Exponential dependence of channel-crack velocity on film thickness

A tensile film of thickness h on a thick substrate carries a long, straight channel crack. The crack cuts the film down to the interface, and its front runs parallel to the wafer surface. One elastic mode for the opening of the channel and one breaking bond for the motion of the front give a velocity whose logarithm is linear in h. Both parts can be solved in closed form.

Conventions and premises

The tensile stress normal to the crack plane is s > 0 before cracking. The film is isotropic and linearly elastic, with plane-strain modulus E' = E/(1 − ν_P²), where E is Young's modulus and ν_P is Poisson's ratio. The energy release rate G is the mechanical energy released per unit of new crack area, averaged over the film thickness. One unit of crack area counts once, although it has two faces. N is the number of bonds per unit crack area, k is Boltzmann's constant and T is the temperature.

The film stays bonded to the substrate, and the substrate does not crack. The front is far from the starting end of the channel and from the edge of the film ahead. An advance of the front then carries its local field along unchanged, and converts a slice of intact film far ahead into a slice of fully opened film far behind. G therefore follows from comparing these two slices.

The elastic part: one opening mode

Let x ≥ 0 be the distance from one crack face, and let u(x) be the displacement of the film away from the crack. The film moves uniformly through its thickness. The substrate is represented by a layer of depth ηh, fixed at its base, which resists u by shear. For a (001) silicon surface, cubic symmetry makes the shear modulus C₄₄ for every in-plane direction of u, so the restoring force per unit area is C₄₄u/(ηh). The number η is a parameter of the model and does not depend on h.

Relative to the intact film, the energy of one flank per unit length of channel is

Φ = ∫₀^∞ [ s h u′ + ½E′h u′² + C₄₄u²/(2ηh) ] dx.

The first term is the work of the initial stress on the added strain. The other two are the elastic energies of the added deformation. Take the single mode u = u₀ exp[−x/(λh)], with amplitude u₀ and dimensionless decay length λ. The integral gives

Φ = −s h u₀ + (u₀²/4)(E′/λ + C₄₄λ/η).

Setting ∂Φ/∂λ = 0 gives E′/λ² = C₄₄/η, hence

λ = √(ηE′/C₄₄).

The bracket is then 2E′/λ, and ∂Φ/∂u₀ = 0 gives u₀ = λsh/E′. The energy at this point is

Φ = −λs²h²/(2E′).

The mode is the exact solution of the elastic model. It satisfies the force balance E′h u″ = C₄₄u/(ηh), and at x = 0 it makes the total stress s + E′u′ vanish, as a free crack face requires. Since the quadratic part of Φ is positive for every nonzero displacement, this solution is the unique minimum.

Two flanks release −2Φ per unit length of channel, and that length has crack area h per unit length. Therefore

G = −2Φ/h = Z s²h/E′, with Z = λ = √(ηE′/C₄₄).

Z contains the elastic mismatch E′/C₄₄ and the fixed number η, but not the thickness.

The kinetic part: one bond

Breaking one bond creates the crack area 1/N. Let q run from 0 (bond intact) to 1 (bond broken), and let w be the reversible work per unit crack area needed to separate the film in its environment. The energy along the step is taken as a tent-shaped barrier plus a linear tilt:

U(q) = B(1 − |1 − 2q|) − (G − w)q/N.

For |G − w| < 2NB the energy rises up to q = ½ and falls after it. The maximum therefore stays at q = ½, and the forward barrier is

U(½) − U(0) = B − (G − w)/(2N).

The factor 2 in the denominator comes from this position of the maximum: half of the energy released by the complete step is available at the top of the barrier.

The hopping rate is ν exp(−barrier/kT), with a constant attempt frequency ν. Each bond along the front is assigned the same thickness-averaged G. The mean front velocity is the step length a = N^(−1/2) times the rate for one representative bond. With the reverse step blocked and G > w,

v = aν exp[−B/(kT) + (G − w)/(2NkT)].

At fixed temperature and environment, a, ν, B, w and N are taken as independent of h. This is the law v ∝ exp[G/(2NkT)], with all remaining factors in the prefactor.

The thickness law

Inserting G = Zs²h/E′ and differentiating at fixed s, E′, Z, N and T gives

d(ln v)/dh = S, with S = Zs²/(2NkTE′).

For the one-mode film the slope is explicitly

S = [s²/(2NkT)] √[η/(E′C₄₄)].

Equal increments of thickness multiply the velocity by equal factors. A factor of ten requires the increment (ln 10)/S, whatever the starting thickness within the stated premises.

Numbers for a model silica film on silicon

The model film represents tensile deposited silica on a (001) silicon wafer, with s = 200 MPa and T = 300 K. For the substrate, C₄₄ = 79.51 GPa (compiled value, Oses 2018). The assumed parameters are E′ = 75 GPa, η = 4, N = 5 × 10¹⁸ m⁻², w = 0.5 J/m², B = 1.0 eV and ν = 10¹³ s⁻¹. The velocities and slopes below belong to this model.

The mismatch factor is Z = 1.94, and the slope is S = 0.0250 nm⁻¹. The velocity grows tenfold for each added 92.1 nm of film. From 1000 nm to 1100 nm the velocity grows by a factor of 12.2.

The following values use the one-way velocity v. The last entry is the slope ratio for the two-way model treated next.

h = 500 nm: G = 0.518 J/m²; v = 1.10 × 10⁻⁴ nm/s; slope ratio 2.446
h = 550 nm: G = 0.570 J/m²; v = 3.83 × 10⁻⁴ nm/s; slope ratio 1.071
h = 600 nm: G = 0.622 J/m²; v = 0.00134 nm/s; slope ratio 1.006
h = 1000 nm: G = 1.04 J/m²; v = 29.6 nm/s; slope ratio 1.000
h = 1100 nm: G = 1.14 J/m²; v = 361 nm/s; slope ratio 1.000

Allowing the bond to heal

The one-way premise can be tested within the same model. The reverse barrier, measured from q = 1, is B + (G − w)/(2N). Subtracting the reverse rate from the forward rate gives

v_net = 2aν exp[−B/(kT)] sinh y, with y = (G − w)/(2NkT).

In terms of thickness, y = S(h − h₀), where h₀ = wE′/(Zs²) is the thickness at which G = w. For h > h₀,

d(ln v_net)/dh = S coth y.

Healing thus makes the logarithmic slope larger than S, because the net velocity must fall to zero at h₀. The model film has h₀ = 483 nm. At 500 nm the slope is 2.45 times S. At 1000 nm its relative excess over S is coth y − 1 = 2/[exp(2y) − 1] = 1.15 × 10⁻¹¹. The one-way exponential is recovered as y → ∞.

The velocity with healing plunges below the straight one-way line as the film thins towards h₀, and merges with that line in thicker films. The two curves are v_net and v on a logarithmic axis against the thickness h, at fixed s = 200 MPa and T = 300 K, with the other parameters of the model film unchanged.

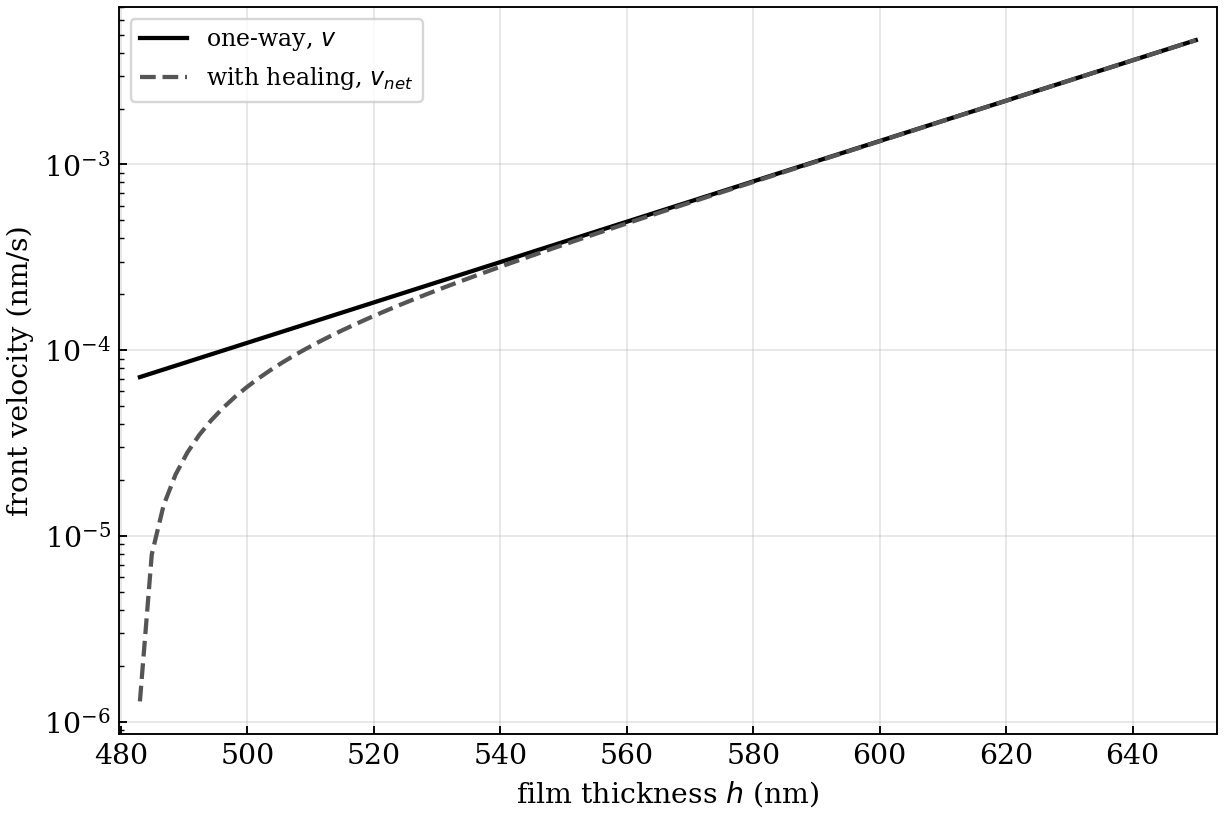

Comparison with the general statement

The proportionality G ∝ h does not depend on the one-mode description. Consider a homogeneous, linearly elastic film under uniform stress, bonded to a homogeneous, linearly elastic half-space, with a long, straight channel that cuts the film down to the interface. The energy released per unit length of channel is quadratic in s. Since h is the sole length in the problem, dimensional analysis gives this energy as Zs²h²/E′, where Z depends on dimensionless elastic ratios. Division by the crack area per unit length, h, gives

G = Zs²h/E′.

With the one-way rate law, the slope is again Zs²/(2NkTE′). The small model gives the same dependence on s and h, with Z = √(ηE′/C₄₄) for its own support.

The conditions on the derivative matter. If the stress changes with thickness, then at fixed Z and E′

d(ln v)/dh = S[1 + 2 d(ln s)/d(ln h)].

A stress proportional to h^(−1/2) makes G, and hence v, independent of thickness. Fixed stress is therefore a condition of the law.

A second length also changes the result. Let all the shear occur in an interlayer of fixed thickness t and shear modulus μ, on a rigid base. Its restoring force per unit area is μu/t. The force balance gives the decay length ℓ = √(E′ht/μ), which replaces λh, so that

G = s²ℓ/E′ = s²√[ht/(E′μ)].

Now ln v is linear in √h, and

d(ln v)/dh = G/(4NkTh).

This is half the slope that the law G ∝ h would give at the same G and h. Fixed elastic constants therefore do not suffice for a logarithm linear in h: the compliance of the support must also scale with the film thickness, as it does for a uniform half-space.